How much halo doping can a DRAM storage node tolerate?

A halo implant raises the p-type doping beside the n⁺ storage-node diffusion of a planar access transistor. The same doping raises the electric field in the node junction, and with it the band-to-band tunnelling current that drains a stored high level. This guide turns a retention target into a ceiling on the halo doping. At each "Predict" line, cover what follows and commit to an answer before you read on.

THE PROBLEM

The n⁺ node diffusion of a model access transistor meets a uniformly doped p-type halo with net acceptor density N. The cell holds a high level, the transistor is off, and the capacitor plate is at a fixed potential.

Data of the cell:
- node capacitance C = 20 fF, independent of voltage
- stored high level V = 1.0 V, measured from ground
- largest permitted loss of node voltage ΔV = 0.2 V
- body potential −Vbb, with Vbb = 0.5 V
- required retention time tᵣ = 0.5 s
- junction area A = 200 nm × 100 nm
- halo thickness, measured from the junction into the body, H = 100 nm

Assumed parameters of the model semiconductor and its junction:
- relative permittivity εᵣ = 12
- built-in potential Vbi = 1.0 V, held fixed as N varies
- tunnelling prefactor J₀ = 10⁷ A/cm², held constant
- tunnelling field parameter B = 2 × 10⁷ V/cm

The tunnelling current density is modelled as

J = J₀ exp(−B/Fₘ),

where Fₘ is the largest field in the junction. J and Fₘ are magnitudes, and q is the positive elementary charge.

Find:
(a) the current density Jₐ that guarantees the retention target;
(b) the highest halo doping that keeps the leakage at or below Jₐ;
(c) the leakage and the retention time if the halo is doped 10 % above that ceiling;
(d) the new ceiling if Vbb is raised to 1.0 V;
(e) the retention time of a cell doped exactly at the ceiling of part (b), and the ceiling for a guaranteed retention time ten times longer.

Premises: the junction is abrupt and planar. The depletion width on the n⁺ side is set to zero, and the depletion approximation holds on the p side. The gate adds no field in the junction. The current density is uniform over A, and tunnelling is the one leakage path counted.

PART (a): FROM SECONDS TO AMPERES

Tunnelling moves electrons from the valence band of the p side into the conduction band of the n⁺ node. These electrons lower the node voltage v, so

C dv/dt = −A J(v).

Predict: as v falls from V to V − ΔV, does the leakage rise, fall or stay the same?

It falls. A lower node voltage means less reverse bias and a smaller peak field, as part (b) shows explicitly. The starting current density J(V) is therefore the largest one during the decay. Separating the variables gives the time to lose ΔV:

t = (C/A) ∫ dv/J(v), taken from V − ΔV to V.

Replacing J(v) by its largest value can only shorten this time:

t ≥ C ΔV / [A J(V)].

The target t ≥ tᵣ is thus guaranteed if J(V) ≤ Jₐ, with

Jₐ = C ΔV / (A tᵣ).

Now the numbers. The charge that may be lost is

C ΔV = 20 fF × 0.2 V = 4 fC.

Spread over the retention time, it corresponds to a current of

4 fC / 0.5 s = 8 fA.

The area is A = 2.00 × 10⁻¹⁰ cm², so

Jₐ = 8.00 × 10⁻¹⁵ A / 2.00 × 10⁻¹⁰ cm² = 4.00 × 10⁻⁵ A/cm².

This is a sufficient condition. Part (e) finds how much time it leaves in reserve.

PART (b): FROM AMPERES TO DOPING

Step 1. The peak field

Let x be the distance from the metallurgical junction into the p side, and let w be the depletion width. The charge density for 0 < x < w is −qN. With ε = εᵣε₀, Gauss's law reads

dF/dx = −qN/ε.

The field vanishes at the depletion edge x = w, hence

F(x) = qN(w − x)/ε.

Predict: where is the field largest, and what is the area under the triangle F(x)?

It is largest at the junction, x = 0:

Fₘ = qNw/ε.

The area under the triangle is the potential drop across the junction. Call it U:

U = ∫ F dx from 0 to w = qNw²/(2ε) = Fₘw/2.

The node is at V and the body is at −Vbb, so the reverse bias is V + Vbb. The built-in potential adds to it:

U = V + Vbb + Vbi.

Solving for the width gives w = √[2εU/(qN)]. Inserting this in Fₘ = qNw/ε gives

Fₘ = √(2qNU/ε).

This also settles the claim made in part (a): a lower node voltage lowers U, which lowers Fₘ and J.

For this cell,

U = 1.0 V + 0.5 V + 1.0 V = 2.50 V.

Step 2. The highest permitted field

The requirement is

J₀ exp(−B/Fₘ) ≤ Jₐ.

Predict: when you take the logarithm and solve for Fₘ, which way does the inequality point, and what must be true of Jₐ?

Dividing by J₀ and taking the natural logarithm gives −B/Fₘ ≤ −ln(J₀/Jₐ). Multiplying by −1 reverses the sign:

B/Fₘ ≥ ln(J₀/Jₐ).

Write L = ln(J₀/Jₐ). For Jₐ < J₀, L is positive, and both sides can be inverted:

Fₘ ≤ Fₘₐₓ = B/L.

Here

L = ln(10⁷ A/cm² / 4.00 × 10⁻⁵ A/cm²) = 26.24,

which is indeed positive, and

Fₘₐₓ = 2 × 10⁷ V/cm / 26.24 = 7.62 × 10⁵ V/cm.

Step 3. The doping ceiling

Both Fₘ and B/L are positive, so squaring preserves the inequality:

2qNU/ε ≤ B²/L².

Solving for N gives the result:

N ≤ Nₘₐₓ = εB² / {2q(V + Vbb + Vbi) [ln(J₀/Jₐ)]²}.

Since B/L = Fₘₐₓ, a shorter form for the arithmetic is Nₘₐₓ = εFₘₐₓ²/(2qU). The permittivity is

ε = 12 ε₀ = 1.06 × 10⁻¹² F/cm.

Therefore

Nₘₐₓ = (1.06 × 10⁻¹² F/cm) × (7.62 × 10⁵ V/cm)² / (2 × 1.60 × 10⁻¹⁹ C × 2.50 V)
= 7.70 × 10¹⁷ cm⁻³.

The units work out as follows. The numerator has F·V²/cm³ and the denominator has C·V. Because 1 F = 1 C/V, the quotient is 1/cm³.

Step 4. Does the depletion region fit inside the halo?

The derivation used one doping N over the whole depletion width. From U = Fₘw/2, the width at the ceiling is

w = 2U/Fₘₐₓ = 2 × 2.50 V / (7.62 × 10⁵ V/cm) = 65.6 nm.

This is less than H = 100 nm, so the depletion edge lies inside the halo and the uniform-doping premise is consistent.

PART (c): AN OVERDOPED HALO

Let the actual doping be N = rNₘₐₓ, with r = 1.10.

Predict: the doping is 10 % too high. Is the leakage also 10 % too high?

Follow the field first. Since Fₘ is proportional to √N, it becomes Fₘₐₓ√r. The tunnelling exponent is then B/(Fₘₐₓ√r) = L/√r, while at the ceiling it was L. The ratio of current densities is

J/Jₐ = exp[L(1 − 1/√r)].

With L = 26.24, this gives

J/Jₐ = 3.39.

The leakage more than triples. The reason shows up in the logarithmic slope of J with respect to N at fixed U:

d ln J / d ln N = B/(2Fₘ).

At the ceiling this equals L/2 = 13.1. A small fractional change in doping is multiplied by that number to give the fractional change in leakage, to first order.

The guaranteed retention time from part (a) scales as 1/J(V), so it drops to

tᵣ/(J/Jₐ) = 0.5 s / 3.39 = 0.147 s.

That is a lower bound on the retention time. Whether the cell really misses its target needs the full decay, which part (e) supplies.

PART (d): A STRONGER BODY BIAS

Raise Vbb from 0.5 V to 1.0 V and keep everything else the same.

Predict: does the field limit Fₘₐₓ change? Does the doping ceiling change?

The field limit is B/L, which contains no bias, so it stays at 7.62 × 10⁵ V/cm. The ceiling does change, because a larger potential drop reaches the same peak field at a lower doping. The new drop is

U′ = 1.0 V + 1.0 V + 1.0 V = 3 V.

At fixed L, the ceiling is inversely proportional to the drop:

Nₘₐₓ′ = Nₘₐₓ U/U′
= 7.70 × 10¹⁷ cm⁻³ × (2.50 V / 3 V)
= 6.42 × 10¹⁷ cm⁻³.

The depletion width becomes 2U′/Fₘₐₓ = 78.7 nm, still inside the halo.

Now suppose the bias is raised but the halo is left at the old ceiling. The peak field depends on doping and bias through the product NU. Raising U by the factor U′/U therefore has the same effect on J as raising N by that factor at fixed U. The formula of part (c), with r replaced by U′/U, gives

J/Jₐ = exp[L(1 − √(U/U′))] = 9.84.

This exceeds the increase found in part (c), so the halo doping has to be lowered with the new bias if the leakage limit is to hold.

PART (e): THE RESERVE IN THE RETENTION TIME

Return to Vbb = 0.5 V and set N = Nₘₐₓ. At the first instant J = Jₐ. From then on the leakage falls.

Predict: is the actual retention time equal to tᵣ, or longer?

It is longer. To find by how much, let s be the fraction of ΔV already lost, so that v = V − sΔV, with s running from 0 to 1. The potential drop is U − sΔV = U(1 − δs), where

δ = ΔV/U = 0.2 V / 2.50 V = 0.0800.

The peak field is then Fₘₐₓ√(1 − δs), and

J(s) = Jₐ exp{−L[(1 − δs)^(−1/2) − 1]}.

Insert this in the integral of part (a), with the magnitude of dv equal to ΔV ds. The prefactor CΔV/(AJₐ) is tᵣ:

t = tᵣ ∫ exp{L[(1 − δs)^(−1/2) − 1]} ds, from 0 to 1.

Numerical integration gives

t = 0.910 s.

A lower bound can be found by hand. For 0 ≤ z < 1, the function (1 − z)^(−1/2) is convex, so it lies on or above its tangent at z = 0, which is 1 + z/2. Setting z = δs makes the exponent at least as large as as, where a = Lδ/2. Integrating exp(as) from 0 to 1 gives

t ≥ tᵣ (eᵃ − 1)/a.

With a = 26.24 × 0.0800 / 2 = 1.05, the bound is 0.884 s. It lies below the integrated time and above the target of 0.5 s, as it should.

Back to the overdoped cell

For N = rNₘₐₓ, the initial current density is larger by the factor found in part (c), and L in the decay integral is replaced by L/√r. The retention time becomes

t = [tᵣ/(J/Jₐ)] ∫ exp{(L/√r)[(1 − δs)^(−1/2) − 1]} ds, from 0 to 1,

which evaluates to 0.260 s. This is below the required 0.5 s. The overdoped cell fails, even when the decrease of leakage during the decay is counted.

The decay integral, evaluated over a range of halo dopings, is plotted together with the guaranteed bound of part (a), for V = 1.0 V, Vbb = 0.5 V and ΔV = 0.2 V. Both times fall steeply as the doping rises. The bound meets the target exactly at Nₘₐₓ, while the full decay time meets it at a slightly higher doping.

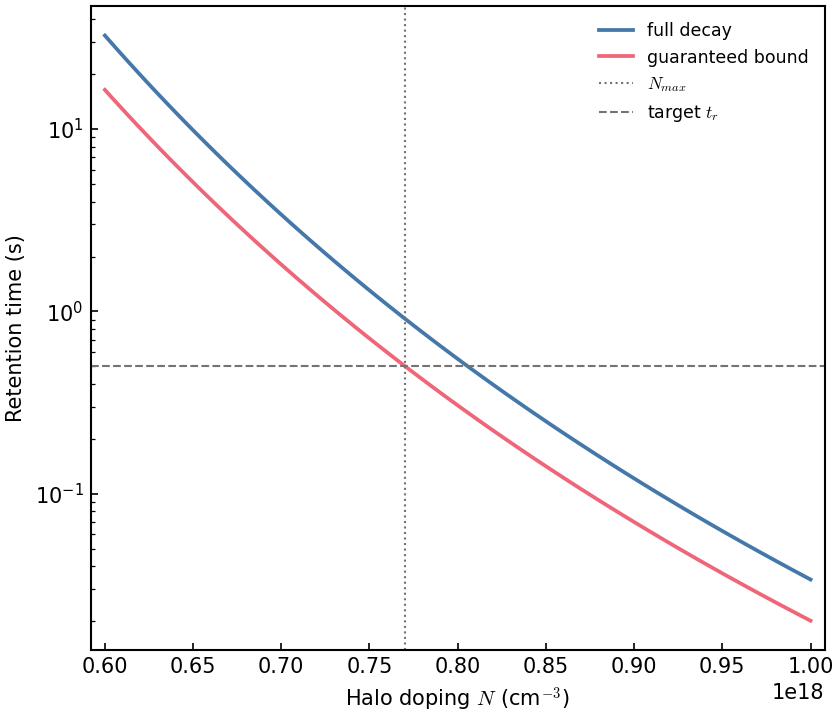

A guarantee ten times longer

Predict: the permitted current density falls to Jₐ/10. Must the doping also fall by a factor of ten?

No. The current limit enters through its logarithm. Replacing Jₐ by Jₐ/10 changes L to L + ln 10, so

Nₘₐₓ″ = Nₘₐₓ [L/(L + ln 10)]²
= 7.70 × 10¹⁷ cm⁻³ × (26.24 / 28.55)²
= 6.51 × 10¹⁷ cm⁻³.

The ceiling falls by 15.5 %. The depletion width grows to 71.4 nm, which still fits inside the halo.

ANSWERS

(a) Jₐ = 4.00 × 10⁻⁵ A/cm².
(b) Nₘₐₓ = 7.70 × 10¹⁷ cm⁻³, at a peak field of 7.62 × 10⁵ V/cm.
(c) The initial leakage is 3.39 times Jₐ, and the retention time is 0.260 s.
(d) The ceiling becomes 6.42 × 10¹⁷ cm⁻³.
(e) The cell at the original ceiling retains its level for 0.910 s. A guarantee of ten times tᵣ requires N ≤ 6.51 × 10¹⁷ cm⁻³.

If every cell of an array has the data above and a halo doping no higher than Nₘₐₓ, with its depletion edge inside the halo, then every retention time is at least tᵣ. The mean retention time of the array is then at least tᵣ as well.